# Appendix: Collision efficiency of the stepladder model at low pressure

## A.1 Premises and conventions

A reactant is dilute in a bath gas M at temperature $T$. Its state is its internal energy $E$, and its density of states is $\rho(E)$. The thermal distribution $f(E)\propto\rho(E)\,e^{-E/k_BT}$ is normalised to one. The energy $\delta E$ transferred in a collision counts as positive when the reactant gains it. For a reaction threshold $E_0$, the thermal fraction $P$ above threshold and the factor $F_E$ are defined by

$$P=\int_{E_0}^{\infty}f(E)\,dE,\qquad F_E=\frac{P}{f(E_0)\,k_BT}. \tag{A1}$$

The model has six premises.

1. **Collisions.** They form a Poisson process of frequency $\omega=Z[\mathrm M]$, where the collision rate coefficient $Z$ does not depend on $E$.

2. **Low pressure.** The specific rate $k(E)$ is zero below $E_0$ and is at least $k_{\min}>0$ from $E_0$ upward. The limit $\omega/k_{\min}\to0$ is taken. The probability $k/(k+\omega)$ of reacting before the next collision then tends to one, so the energies $E\ge E_0$ are absorbing.

3. **Fixed step.** At and above the energy $E_r=E_0-N\Delta>0$, with $N$ a positive integer, each collision changes $E$ by $+\Delta$ or $-\Delta$. The probabilities of the two steps are $p_\uparrow(E)$ and $p_\downarrow(E)=1-p_\uparrow(E)$.

4. **Exponential distribution.** For $E\ge E_r$ the thermal distribution is replaced by the exponential that has the same value at $E_0$ and the same weight above $E_0$:

$$f(E)=\frac{P}{F_Ek_BT}\exp\left(-\frac{E-E_0}{F_Ek_BT}\right). \tag{A2}$$

5. **Reservoir.** The energies below $E_r$ form a single state, the reservoir, which carries the remaining thermal weight. A down step that ends below $E_r$ enters it. A collision lifts a molecule from the reservoir into the interval $E_r\le E<E_r+\Delta$ with probability $u_R$, and otherwise leaves it in the reservoir.

6. **Detailed balance.** In thermal equilibrium each collisional transition carries the same flux as its reverse.

Three abbreviations are used:

$$y=\frac{\Delta}{F_Ek_BT},\qquad x=e^{-y},\qquad \Lambda=Ny=\frac{E_0-E_r}{F_Ek_BT}. \tag{A3}$$

Since $\Delta>0$, we have $0<x<1$.

The low-pressure rate coefficient is defined as $k_0=1/\tau$, where $\tau$ is the mean first-passage time from the reservoir to the energies $E\ge E_0$. It is a first-order coefficient, proportional to $[\mathrm M]$.

The reference is the strong-collision model, in which each collision draws a new energy from $f$, whatever the old energy was. Each collision then crosses the threshold with probability $P$. The mean number of collisions needed is $1/P$, and the mean wait for each is $1/\omega$. The strong-collision coefficient and the collision efficiency are therefore

$$k_0^{\mathrm{sc}}=\omega P,\qquad \beta_c\equiv\frac{k_0}{k_0^{\mathrm{sc}}}=\frac{1}{\omega P\tau}. \tag{A4}$$

## A.2 Step probabilities and mean energy transfer

For $E\ge E_r$, detailed balance between $E$ and $E+\Delta$ reads

$$f(E)\,p_\uparrow(E)=f(E+\Delta)\,p_\downarrow(E+\Delta).$$

Equation (A2) gives $f(E+\Delta)/f(E)=x$, so that

$$p_\uparrow(E)=x\,[1-p_\uparrow(E+\Delta)].$$

The constant $x/(1+x)$ solves this recursion. Any deviation $r(E)$ from that constant obeys $r(E)=-x\,r(E+\Delta)$, and hence $r(E+m\Delta)=(-1/x)^m\,r(E)$. Because $x<1$, a nonzero deviation would grow without bound with $m$, which a probability cannot do. The solution is thus unique:

$$p_\uparrow=\frac{x}{1+x},\qquad p_\downarrow=\frac{1}{1+x}. \tag{A5}$$

The mean energy transferred per collision at any $E\ge E_r$ follows:

$$\langle\delta E\rangle=\Delta\,(p_\uparrow-p_\downarrow)=-\Delta\,\frac{1-x}{1+x}=-\Delta\tanh\frac{\Delta}{2F_Ek_BT}. \tag{A6}$$

The last form results from multiplying numerator and denominator by $e^{y/2}$. Both steps have magnitude $\Delta$, so the second moment is $\langle\delta E^2\rangle=\Delta^2$.

## A.3 Reduction to a ladder

Divide the energies above $E_r$ into grains, grain $n$ being the interval

$$E_0-n\Delta\le E<E_0-(n-1)\Delta.$$

The index increases downward. Grains with $n\le0$ are reactive, grains $1$ to $N$ are not, and the reservoir is given the index $N+1$. A step moves a molecule to an adjacent grain with probabilities (A5), which do not depend on its position within the grain. The index $n$ is therefore itself a Markov process.

Integration of (A2) over one grain gives its thermal weight:

$$w_n=P\left(x^{-n}-x^{1-n}\right)=P(1-x)\,x^{-n},\qquad n\le N. \tag{A7}$$

The sum of these weights over all grains with index up to $n$ telescopes to $Px^{-n}$. The reservoir thus has the weight $w_{N+1}=1-Px^{-N}$, and the weight of grain $n$ together with everything below it in energy is

$$S_n=\sum_{m=n}^{N+1}w_m=1-Px^{1-n},\qquad 1\le n\le N+1. \tag{A8}$$

Let $\omega c_n$ be the one-way equilibrium flux across the boundary between $n$ and $n-1$. Evaluating it for the downward direction gives

$$c_n=p_\downarrow w_{n-1}=P\,\frac{1-x}{1+x}\,x^{1-n},\qquad 1\le n\le N+1. \tag{A9}$$

By detailed balance the upward flux is the same, so $c_n=p_\uparrow w_n$ for $n\le N$ and $c_{N+1}=u_Rw_{N+1}$. The second relation fixes

$$u_R=\frac{1-x}{1+x}\,\frac{Px^{-N}}{1-Px^{-N}}.$$

The premises require $0<u_R\le1$. Solving this inequality for $P$ gives the condition on the parameters under which the model is defined:

$$P\le\tfrac12(1+x)\,x^N. \tag{A10}$$

## A.4 The first-passage time

Let $\tau_n$ be the mean time needed to reach grain $0$ from state $n$, so that $\tau_0=0$ and $\tau=\tau_{N+1}$. These times are finite, because the nonreactive states are finite in number and grain $0$ can be reached from each of them.

A molecule waits a mean time $1/\omega$ for its next collision and then starts afresh from the state in which that collision leaves it. Hence

$$\begin{aligned}
\tau_n&=\frac1\omega+p_\uparrow\tau_{n-1}+p_\downarrow\tau_{n+1},\qquad 1\le n\le N,\\
\tau_{N+1}&=\frac1\omega+u_R\,\tau_N+(1-u_R)\,\tau_{N+1}.
\end{aligned} \tag{A11}$$

Introduce the differences $D_n=\tau_n-\tau_{n-1}$. With $p_\uparrow+p_\downarrow=1$, the first line becomes $p_\uparrow D_n-p_\downarrow D_{n+1}=1/\omega$, and the second becomes $u_RD_{N+1}=1/\omega$. Multiply each equation by the weight of its state and use the expressions for $c_n$:

$$c_nD_n-c_{n+1}D_{n+1}=\frac{w_n}{\omega}\quad(n\le N),\qquad c_{N+1}D_{N+1}=\frac{w_{N+1}}{\omega}.$$

When these equations are added from $n$ to $N+1$, the left side telescopes and leaves $c_nD_n=S_n/\omega$. The differences in turn add up to $\tau$:

$$\tau=\frac1\omega\sum_{n=1}^{N+1}\frac{S_n}{c_n}. \tag{A12}$$

Insertion of (A8) and (A9) produces a geometric series and a constant term:

$$\tau=\frac{1+x}{\omega P(1-x)}\sum_{n=1}^{N+1}\left(x^{n-1}-P\right)=\frac{1+x}{\omega P(1-x)^2}\,(1-\eta), \tag{A13}$$

where

$$\eta=x^{N+1}+(N+1)(1-x)P. \tag{A14}$$

By (A4), the efficiency of a ladder of finite depth is

$$\beta_c^{(N)}=\frac{(1-x)^2}{(1+x)(1-\eta)}. \tag{A15}$$

The term $\eta$ can be bounded in terms of the depth $\Lambda$. Condition (A10) implies $P<x^N$, so that $\eta<x^N[1+N(1-x)]$. Since $x^N=e^{-\Lambda}$ and $1-x<y$,

$$0<\eta<(1+\Lambda)\,e^{-\Lambda}. \tag{A16}$$

This bound does not contain the step size. It tends to zero in the high-threshold limit $\Lambda\to\infty$, taken with (A10) satisfied. Under premises 1 to 6 and in that limit, the collision efficiency is

$$\boxed{\;\beta_c=\frac{(1-x)^2}{1+x},\qquad x=\exp\left(-\frac{\Delta}{F_Ek_BT}\right).\;} \tag{A17}$$

## A.5 Steady-state populations

The coefficient $k_0$ is also the steady reactive flux of the master equation. To show this, return each reacted molecule to the reservoir and write the steady population of state $n$ as $g_nw_n$. Absorption makes $g_0=0$.

The net upward flux from $n$ to $n-1$ is $\omega c_n(g_n-g_{n-1})$. In a steady state it has the same value $J$ at every boundary, and therefore

$$g_n=\frac{J}{\omega}\sum_{m=1}^{n}\frac{1}{c_m}.$$

Normalising the populations to one, exchanging the order of summation and using (A12) gives

$$1=\sum_{n=1}^{N+1}w_ng_n=\frac J\omega\sum_{m=1}^{N+1}\frac{S_m}{c_m}=J\tau .$$

Thus $J=1/\tau=k_0$. With (A9) and (A13), the populations relative to equilibrium are

$$g_n=\frac{1-x^n}{1-\eta}. \tag{A18}$$

At the threshold the flux is $J=\omega c_1g_1$. In the high-threshold limit the efficiency consequently splits into two factors:

$$\beta_c=\frac{c_1}{P}\,g_1=\tanh\left(\frac y2\right)\left(1-e^{-y}\right). \tag{A19}$$

The first factor is the one-way equilibrium flux across the threshold, in units of $\omega P$. The second is the population of the last grain below the threshold, relative to its equilibrium value.

## A.6 Small and large steps

Differentiation of (A17) gives

$$\frac{d\beta_c}{dx}=-\frac{(1-x)(3+x)}{(1+x)^2}<0 .$$

Because $x$ falls as $\Delta$ grows, $\beta_c$ increases monotonically with the step at fixed $F_Ek_BT$.

For small steps, expansion of the two factors in (A19) yields $\beta_c=\tfrac12y^2-\tfrac14y^3+O(y^4)$, while (A6) yields $-\langle\delta E\rangle/(F_Ek_BT)=\tfrac12y^2+O(y^4)$. To leading order,

$$\beta_c\simeq\frac{\Delta^2}{2(F_Ek_BT)^2}\simeq-\frac{\langle\delta E\rangle}{F_Ek_BT},\qquad \Delta\ll F_Ek_BT. \tag{A20}$$

For large steps, expansion of (A17) in $x$ yields

$$\beta_c=1-3x+O(x^2),\qquad \Delta\gg F_Ek_BT. \tag{A21}$$

The efficiency thus rises from the quadratic law (A20) to the strong-collision value of one.

The passage from small to large steps is shown by plotting the high-threshold efficiency (A17) against $y=\Delta/(F_Ek_BT)$, its only variable, together with the two small-step forms in (A20). Both forms approach the full result for $y\ll1$, but they lie above it and keep growing where $\beta_c$ levels off at one. The vertical line marks the example of Section A.7, where $y$ = 3.17 and $\beta_c$ = 0.8808, well outside the range of either form.

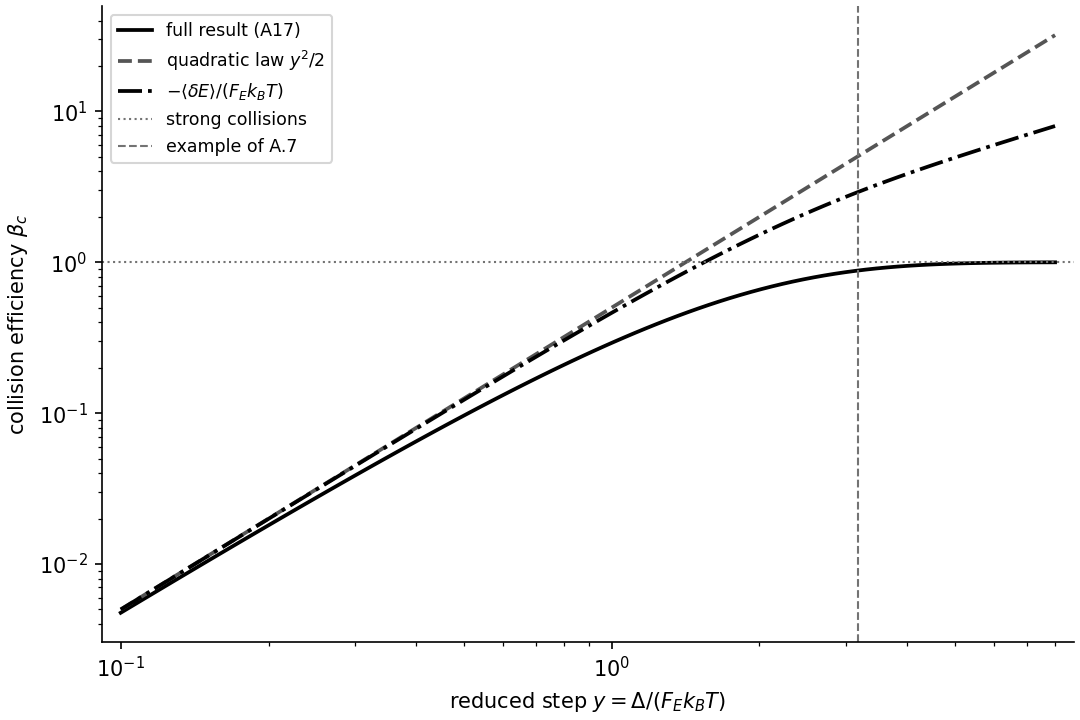

## A.7 Numerical illustration

Consider a model of the perfluorobutyl radical, C₄F₉, dilute in the process gas SF₆ at 800 K. Energies are quoted as wavenumbers. The following parameters are assumed, so the results are those of the model:

- a step $\Delta$ of 3000 cm⁻¹;
- a threshold $E_0$ of 18000 cm⁻¹;
- a density of states $\rho\propto E^{s-1}$, that of $s$ = 15 effective classical oscillators;
- $N$ = 2 grains between the reservoir and the threshold;
- a collision rate coefficient $Z$ of 3 × 10⁻¹⁰ cm³ s⁻¹.

Put $z=E_0/k_BT$ and substitute $E=E_0+t\,k_BT$ in (A1). Binomial expansion and term-by-term integration give

$$F_E=\int_0^\infty\left(1+\frac tz\right)^{s-1}e^{-t}\,dt=\sum_{j=0}^{s-1}\frac{(s-1)!}{(s-1-j)!\,z^j},\qquad P=F_E\,\frac{z^{s-1}e^{-z}}{(s-1)!}.$$

These two quantities fix the exponential (A2), and the remaining entries of the table follow from them.

| Quantity | Equation | Value |
|---|---|---|
| $F_E$ | (A1) | 1.70 |
| $P$ | (A1) | 2.36 × 10⁻⁴ |
| $F_Ek_BT$ | (A1) | 946 cm⁻¹ |
| $y$ | (A3) | 3.17 |
| $x$ | (A3) | 0.0420 |
| $p_\uparrow$ | (A5) | 0.0403 |
| $\langle\delta E\rangle$ | (A6) | −2758 cm⁻¹ |
| $\beta_c$ | (A17) | 0.8808 |

The right side of (A10) is 9.18 × 10⁻⁴, which exceeds $P$, so the model is defined for these parameters. The depth $\Lambda$ is 6.34, and $\eta$ is 7.53 × 10⁻⁴, below its bound (A16) of 0.0129. The finite ladder has the efficiency 0.8815 by (A15), and a molecule starting in the reservoir undergoes on average $\omega\tau$ = 4800 collisions before it reacts.

In the factorisation (A19), the flux factor is 0.919 and the population factor is 0.958. Their product $\beta_c$ lowers the second-order rate coefficient from the strong-collision value $ZP$ = 7.09 × 10⁻¹⁴ cm³ s⁻¹ to $k_0/[\mathrm M]=\beta_cZP$ = 6.25 × 10⁻¹⁴ cm³ s⁻¹.